# Recovering damping and screening length from a diverging Schrödinger–Poisson run

A plain Schrödinger–Poisson iteration for a modulation-doped GaAs/AlGaAs heterostructure has diverged, and its log lacks the damping factor. Three pairs of update amplitudes suffice to recover that factor and the screening length, and to choose a damping that converges.

## The problem

The model region is a slab $0<x<L$ with $L=$ 60 nm and fixed potentials at both ends. Step $k$ takes the potential $\phi_k$, computes the charge density from the Schrödinger equation, solves Poisson's equation for $\tilde\phi_k$, and mixes:

$$\phi_{k+1}=(1-\omega)\phi_k+\omega\tilde\phi_k .$$

The log holds the update $u_k=\phi_{k+1}-\phi_k$, projected on sine modes:

$$b_m^{(k)}=\frac{2}{L}\int_0^L u_k(x)\,\sin\frac{m\pi x}{L}\,dx .$$

The following values are made for this exercise and rounded as a log would round them. Each carries a rounding error of at most $h=$ 0.005 mV.

| Mode $m$ | $b_m^{(k)}$ (mV) | $b_m^{(k+1)}$ (mV) |
|---|---|---|
| 1 | 3.00 | −3.97 |
| 2 | 6.00 | 0.26 |
| 3 | 5.00 | 1.49 |

**Find** the damping $\omega$, the screening length $\lambda$, their error bounds, and the largest damping below which the iteration converges. Use modes 1 and 2 for the inference and mode 3 as a check.

**Premises.** The permittivity $\varepsilon$ is uniform, the dopant charge is fixed, and the electrons respond locally and linearly:

$$\delta\rho(x)=-\frac{\varepsilon}{\lambda^2}\,\delta\phi(x),$$

with one $\lambda$ for the whole slab. The minus sign states that a higher electrostatic potential attracts electrons.

## Forward model: how one step acts on an error

Let $\phi_*$ be the self-consistent potential and $e_k=\phi_k-\phi_*$. Poisson's equation, $\varepsilon\phi''=-\rho$, gives for the error $\tilde e_k$ of its output

$$\tilde e_k''=\frac{e_k}{\lambda^2},\qquad \tilde e_k(0)=\tilde e_k(L)=0 .$$

For $e_k=\sin(m\pi x/L)$ the solution is $\tilde e_k=-(L/m\pi\lambda)^2\sin(m\pi x/L)$. With

$$s=\left(\frac{L}{\pi\lambda}\right)^2,$$

mixing therefore multiplies mode $m$ by

$$g_m=1-\omega\left(1+\frac{s}{m^2}\right).$$

Since $u_k=e_{k+1}-e_k$, each mode of the update is $(g_m-1)$ times that mode of the error. The updates thus obey the same recursion, and $g_m=b_m^{(k+1)}/b_m^{(k)}$ can be read from the log without knowing $\phi_*$.

### The damping limit

Take a starting error that contains mode 1. Its decay requires $|g_1|<1$, which means

$$0<\omega<\omega_{\max}=\frac{2}{1+s}=\frac{2}{1+(L/\pi\lambda)^2}.$$

This is also sufficient. For $\omega>0$ all $g_m$ lie between $g_1$ and $1-\omega$, and $\omega<\omega_{\max}<2$ puts both ends inside $(-1,1)$. Every step then shrinks the mean-square error by at least a fixed factor.

For the undamped iteration, $\omega=1$ and $g_1=-s$. It fails once $L\ge\pi\lambda$.

## Inversion

The first two ratios are

- $g_1=$ −1.323
- $g_2=$ 0.0433

The value $g_1<-1$ identifies the divergence: mode 1 changes sign and grows at each step, while mode 2 decays.

Subtracting the two expressions for $g_m$ gives $g_2-g_1=\tfrac34\omega s$. Inserting this into $g_1=1-\omega-\omega s$ gives

$$\omega=1+\frac{g_1-4g_2}{3},\qquad s=\frac{4(g_2-g_1)}{3\omega},\qquad \lambda=\frac{L}{\pi\sqrt{s}} .$$

The log yields $\omega=$ 0.501, $s=$ 3.64 and $\lambda=$ 10.02 nm. The convergence limit is $\omega_{\max}=$ 0.431, so the run used too large a damping factor.

Setting $\omega=1$ would not have helped: $\pi\lambda=$ 31.5 nm is shorter than the slab, and mode 1 would grow by a factor 3.64 in magnitude per step.

## How rounding errors carry through

**Step 1: from amplitudes to ratios.** Differentiating $g_m=b_m^{(k+1)}/b_m^{(k)}$ and adding the magnitudes of both contributions gives, to first order in $h$,

$$|\delta g_m|\le\Delta_m=\frac{h\,(1+|g_m|)}{|b_m^{(k)}|} .$$

Here $\Delta_1=$ 0.0039 and $\Delta_2=$ 8.7 × 10⁻⁴.

**Step 2: from ratios to parameters.** The inversion formulas give

$$\delta\omega=\frac{\delta g_1-4\,\delta g_2}{3},$$

$$\frac{\delta\lambda}{\lambda}=\frac{4+s}{6\omega s}\,\delta g_1-\frac{2(1+s)}{3\omega s}\,\delta g_2 .$$

For the limit, $1+s=(1-g_1)/\omega$ implies $\omega_{\max}=2\omega/(1-g_1)$, hence

$$\frac{\delta\omega_{\max}}{\omega_{\max}}=\left(\frac{1}{3\omega}+\frac{1}{1-g_1}\right)\delta g_1-\frac{4}{3\omega}\,\delta g_2 .$$

All three errors have the same sign pattern: raising $g_1$ or lowering $g_2$ raises $\omega$, $\lambda$ and $\omega_{\max}$ together. Their errors must therefore not be treated as independent.

**Step 3: bounds.** Replacing each $\delta g_m$ by $\Delta_m$ and adding magnitudes gives

| Quantity | Inferred value | First-order bound |
|---|---|---|
| $\omega$ | 0.5011 | ± 0.0024 |
| $\lambda$ (nm) | 10.015 | ± 0.042 |
| $\omega_{\max}$ | 0.4314 | ± 0.0028 |

As a check on the linearisation, shift all four amplitudes by $h$ in the directions that raise $\lambda$. The full inversion then gives an increase of 0.042 nm, in agreement with the table. The intervals for $\omega$ and $\omega_{\max}$ do not overlap, so rounding does not change the verdict.

## Does mode 3 agree?

Two ratios determine two parameters and leave nothing over to test the model. The third mode supplies a test. Eliminating $\omega$ and $s$ from $g_3=1-\omega(1+s/9)$ gives

$$g_3=\frac{32g_2-5g_1}{27},\qquad |\delta g_3|\le\frac{32\Delta_2+5\Delta_1}{27}.$$

- Predicted: 0.2964 ± 0.0017
- From the log: 0.2980 ± 0.0013

The difference is smaller than the sum of the bounds. The three modes are consistent with one $\omega$ and one $\lambda$.

## What the screening length says about the electrons

The response law fixes the change in electron density per unit change in electron potential energy, taken as positive:

$$\chi=\frac{\varepsilon}{q^2\lambda^2},$$

where $q$ is the elementary charge. Let the model slab have the static relative permittivity of GaAs throughout, 12.87 at 300 K (compiled value, Rakita 2019). Then $\chi=$ 7.09 × 10¹⁸ eV⁻¹ cm⁻³.

With $\varepsilon$ held fixed, $|\delta\chi|/\chi=2|\delta\lambda|/\lambda$ to first order, which gives a bound of 0.84 percent. This is the response of the model behind the exercise data.

## Choosing the next damping

For $0<\omega<\omega_{\max}$, the error-reduction factor that covers all modes is

$$Q(\omega)=\max\bigl(|1-\omega|,\;|1-\omega(1+s)|\bigr).$$

The first entry comes from the limit $m\to\infty$, the second from $m=1$. They are equal at

$$\omega_{\rm best}=\frac{2}{2+s},\qquad Q_{\rm best}=\frac{s}{2+s}.$$

A smaller $\omega$ raises the first entry and a larger one raises the second, so this is the minimum. For the inferred $s$, restart with $\omega=$ 0.355. Each step then multiplies every mode of the error by a factor of magnitude below 0.645, except mode 1, which attains that value.

Damping $\omega$ is varied in the plot, which shows the magnitude of the error factor $g_m$ for modes 1 to 3 and for $m\to\infty$, with $s$ held at the inferred 3.64. The curves for $m=1$ and $m\to\infty$ cross at $\omega_{\rm best}$, where the larger of the two is smallest. Mode 1 passes 1 at $\omega_{\max}$, and at the damping of the logged run it is the only one of the plotted modes that grows.

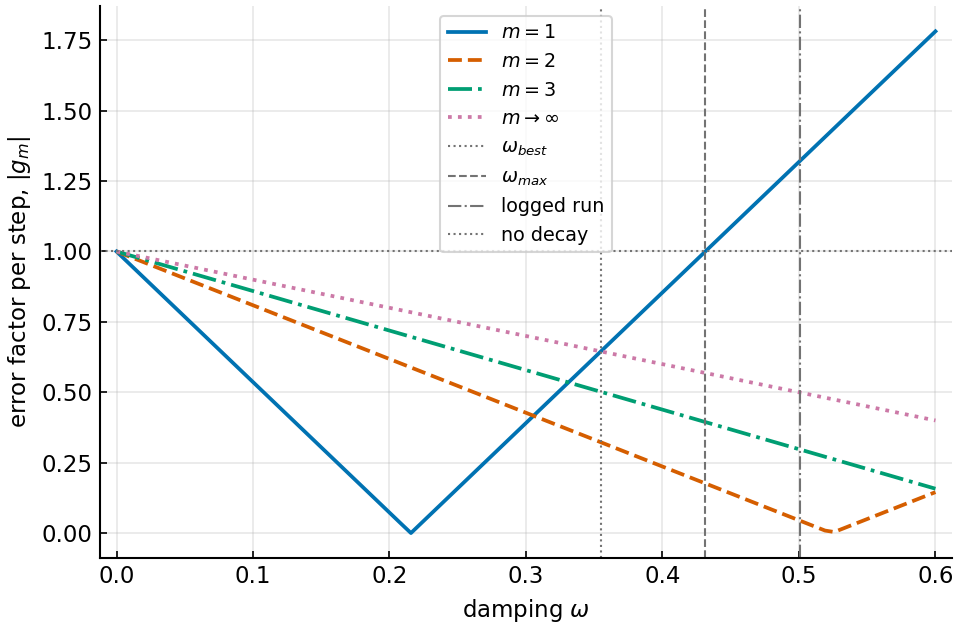

